# Reading radius and resistivity from a signal-return via pair

Two equal, parallel copper vias form a loop: one carries the current $I$, the other returns it. The series impedance per length of this loop contains two unknowns, the via radius $a$ and the resistivity $\rho$ of the fill. One complex impedance reading at a known pitch fixes both, once the crowding of current onto the facing sides is included.

## Readings

The readings below are made for this exercise and rounded as data are. They are taken at 10 GHz. The pitch $p$ is the centre-to-centre distance; pitch and frequency count as known without error. Each uncertainty is one standard deviation, and the reading errors are independent.

| Pair | Pitch (µm) | Loop resistance $R$ (Ω/mm) | Loop reactance $X$ (Ω/mm) |
|---|---|---|---|
| A | 50 | 0.70 ± 0.02 | 28.3 ± 0.2 |
| B | 80 | 0.61 ± 0.02 | not read |

Both pairs have the same radius and the same fill. Pair A supplies the parameters; pair B is kept back as a test.

## Premises and conventions

- The vias are smooth, straight circular cylinders, and the fields do not vary along them apart from the common phase of the line.
- The metal obeys a local Ohm's law. Metal and surroundings have permeability $\mu_0$, and the surroundings carry no current along the vias.
- The transverse magnetic field outside the metal is taken as magnetostatic.
- The skin depth $\delta$ is much less than both $a$ and the gap $p-2a$. Results are kept to leading order in $\delta$.
- Phasors are peak amplitudes with time factor $e^{j\omega t}$, and $\omega=2\pi f$. $R$ and $X$ refer to the whole loop, both vias together.

## Where the current flows

Let $h=p/2$ and put the via axes at $x=\pm h$. To leading order no magnetic flux enters the metal, so the axial vector potential is constant on each surface. Two line currents $\pm I$ at $x=\pm c$, with

$$c=\sqrt{h^2-a^2},$$

give such a potential outside the vias:

$$A=\frac{\mu_0 I}{2\pi}\ln\frac{r_2}{r_1}.$$

Here $r_1$ and $r_2$ are the distances from the lines at $+c$ and $-c$. A point on the right-hand via has $x=h+a\cos\theta$, where $\theta=0$ points away from the other via. Inserting this gives

$$r_1^2=2(h-c)x,\qquad r_2^2=2(h+c)x.$$

Their ratio does not depend on $\theta$, as required. Since $(h+c)(h-c)=a^2$, the surface potential is

$$A=\frac{\mu_0 I}{2\pi}\,u,\qquad \cosh u=\frac{h}{a}=\frac{p}{2a}.$$

The other via has the opposite potential. The flux per length between them is therefore $\mu_0 I u/\pi$, and the external inductance per length is

$$L_{\rm ext}=\frac{\mu_0}{\pi}\,u .$$

The radial derivative of $A$ at the surface gives the tangential field, which equals the surface current density:

$$K(\theta)=\frac{I}{2\pi a}\,\frac{c}{h+a\cos\theta}.$$

It is largest at $\theta=\pi$, on the side facing the return via.

## From current density to impedance

Because $\delta\ll a$, the metal under each surface element acts as a half-space. At depth $z$ the field is $K e^{-(1+j)z/\delta}$, with $\delta=\sqrt{2\rho/(\omega\mu_0)}$. The current density has magnitude $\sqrt2\,|K|e^{-z/\delta}/\delta$, so the mean loss per area is

$$\frac{\rho}{2}\int_0^\infty \frac{2|K|^2}{\delta^2}e^{-2z/\delta}\,dz=\frac12R_s|K|^2,\qquad R_s=\frac{\rho}{\delta}=\sqrt{\pi f\mu_0\rho}.$$

The two vias lose equal power by symmetry. Equating their total loss to $\tfrac12R|I|^2$ gives

$$R=\frac{2R_s a}{|I|^2}\int_0^{2\pi}|K|^2d\theta
=\frac{R_s c^2}{2\pi^2a}\int_0^{2\pi}\frac{d\theta}{(h+a\cos\theta)^2}.$$

The integral equals $2\pi h/c^3$. Hence

$$\boxed{R=\frac{R_s}{\pi a\sqrt{1-(2a/p)^2}}=\frac{R_s}{\pi a}\coth u}$$

The factor $\coth u$ is the proximity factor. It tends to 1 as $p/a\to\infty$, which leaves the sum of two isolated vias, $2R_s/(2\pi a)$.

The reactance needs one more term. The surface electric field is $(1+j)R_sK$, so the complex power entering the metal has equal real and imaginary parts. The metal thus adds an internal reactance equal to $R$.

The energy outside does not change at first order. At fixed current, the extra outside field has no circulation around either via, so it is the gradient of a single-valued function. The leading field is divergence-free and tangential to the metal, which makes its overlap integral with that gradient vanish. Therefore

$$X=\omega L_{\rm ext}+R=X_0u+R,\qquad X_0=\frac{\omega\mu_0}{\pi}.$$

A second route confirms the internal term. Moving both metal surfaces inward by $\delta/2$ raises $\omega L_{\rm ext}$ by

$$-\frac{\omega\delta}{2}\frac{dL_{\rm ext}}{da}=\frac{\omega\mu_0\delta}{2}\,\frac{h}{\pi ac}=R,$$

because $R_s=\omega\mu_0\delta/2$.

## Inverting the readings of pair A

The model can be solved in sequence:

$$u=\frac{X-R}{X_0},\qquad a=\frac{p}{2\cosh u},\qquad R_s=\pi aR\tanh u,\qquad \rho=\frac{R_s^2}{\pi f\mu_0}.$$

1. The reactance scale is $X_0$ = 25.1 Ω/mm, which gives $u$ = 1.098.
2. The radius is 15.0 µm, so the diameter is 30.0 µm.
3. The proximity factor is 1.25, and the surface resistance is 0.0264 Ω.
4. The resistivity is 17.6 nΩ m.

The corresponding skin depth, $\rho/R_s$, is 0.669 µm. It is less than one twentieth of both the radius and the gap of 20.0 µm, consistent with the ordering assumed at the start.

Two shortcuts would bias these values:

- **Omitting the internal reactance**, by setting $u=X/X_0$, gives a radius of 14.7 µm. The shift exceeds three standard deviations of the radius, as found in the next section.
- **Omitting the proximity factor** while keeping the correct radius gives $R_s=\pi aR$. The inferred resistivity is then too large by the factor $\coth^2u$, and becomes 27.6 nΩ m.

## How reading errors carry through

For small errors $dR$ and $dX$, the first inversion formula gives

$$du=\frac{dX-dR}{X_0}.$$

The resistance error enters here too, because $R$ is subtracted from $X$. Differentiating $\ln a=\ln(p/2)-\ln\cosh u$ gives

$$\frac{da}{a}=-\tanh u\,\frac{dX-dR}{X_0}.$$

For independent errors the variances add:

$$\frac{\sigma_a}{a}=\frac{\tanh u}{X_0}\sqrt{\sigma_X^2+\sigma_R^2}.$$

For the surface resistance, eliminate $a$ first:

$$R_s=\frac{\pi pR}{2}\,\frac{\sinh u}{\cosh^2u}.$$

The logarithmic derivative is

$$\frac{dR_s}{R_s}=\frac{dR}{R}+g\,du,\qquad g=\coth u-2\tanh u.$$

Before squaring, collect the two places where $dR$ occurs:

$$\left(\frac{\sigma_{R_s}}{R_s}\right)^2=\left(\frac1R-\frac{g}{X_0}\right)^2\sigma_R^2+\left(\frac{g}{X_0}\right)^2\sigma_X^2 .$$

Since $\rho\propto R_s^2$ at fixed frequency, $\sigma_\rho/\rho=2\sigma_{R_s}/R_s$.

For pair A, $g$ = −0.349. The results are:

| Parameter | Inferred value | Relative error |
|---|---|---|
| Radius $a$ | 15.0 ± 0.1 µm | 0.64 % |
| Surface resistance $R_s$ | 0.0264 ± 0.0008 Ω | 2.9 % |
| Resistivity $\rho$ | 17.6 ± 1.0 nΩ m | 5.8 % |

The error of $R$ contributes more than ten times as much to $\sigma_{R_s}$ as the error of $X$. A better resistance reading is therefore the way to a better resistivity.

The coefficient $g$ vanishes when $\tanh^2u=\tfrac12$, which means $p=2\sqrt2\,a$. At that pitch two effects cancel: a larger assumed radius gives more perimeter, but also stronger crowding. For the inferred radius this pitch is 42.4 µm, close enough to that of pair A to leave $|g|$ below one half.

The linear formula can be checked by repeating the full inversion with $R$ raised by one standard deviation and $X$ unchanged. The resistivity rises by 1.03 nΩ m; the linear formula gives 1.02 nΩ m.

## Testing the model on pair B

Pair B has the pitch $p_B$. With $s=2a/p_B$, the parameters from pair A predict

$$R_B=\frac{R_s}{\pi a\sqrt{1-s^2}}=\frac{R\tanh u}{\sqrt{1-s^2}}.$$

The errors of $a$ and $R_s$ are not independent, since both come from the same $R$ and $X$. Differentiating with respect to the readings themselves accounts for this:

$$\frac{dR_B}{R_B}=\frac{dR}{R}+q\,\frac{dX-dR}{X_0},\qquad
q=\frac{1}{\sinh u\cosh u}-\frac{s^2\tanh u}{1-s^2}.$$

The variance has the same form as that of $R_s$, with $q$ in place of $g$. The prediction is 0.604 ± 0.017 Ω/mm, against the reading 0.61 ± 0.02 Ω/mm. The difference is smaller than its combined standard deviation, $\sqrt{\sigma_{\rm pred}^2+\sigma_{\rm read}^2}$.

A model without proximity crowding predicts the same resistance for both pairs. The two resistance readings differ by 0.09 Ω/mm, more than three times the standard deviation of their difference. The readings thus reject that model at this level and agree with the one used here.

The plot below shows the loop resistance against pitch at 10 GHz, with the radius and resistivity held at the values inferred from pair A, 15.0 µm and 17.6 nΩ m. The curve passes through reading A by construction and close to reading B, which was not used to fix it. With growing pitch it falls towards the isolated-via value of 0.56 Ω/mm.

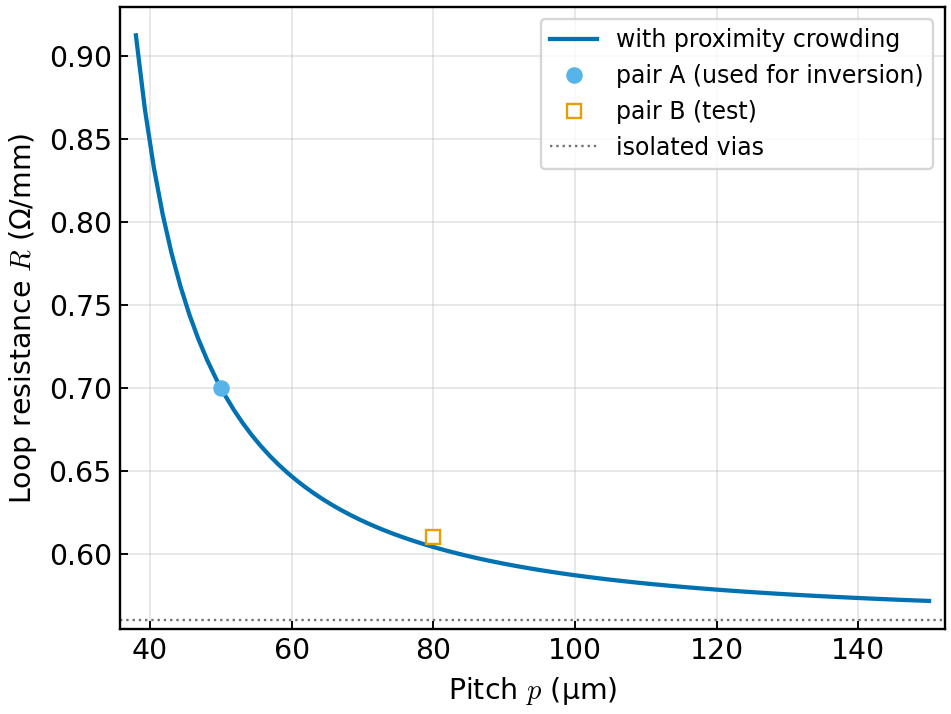

The inferred radius and resistivity describe the model pair behind these made-up readings; they are not measured properties of copper.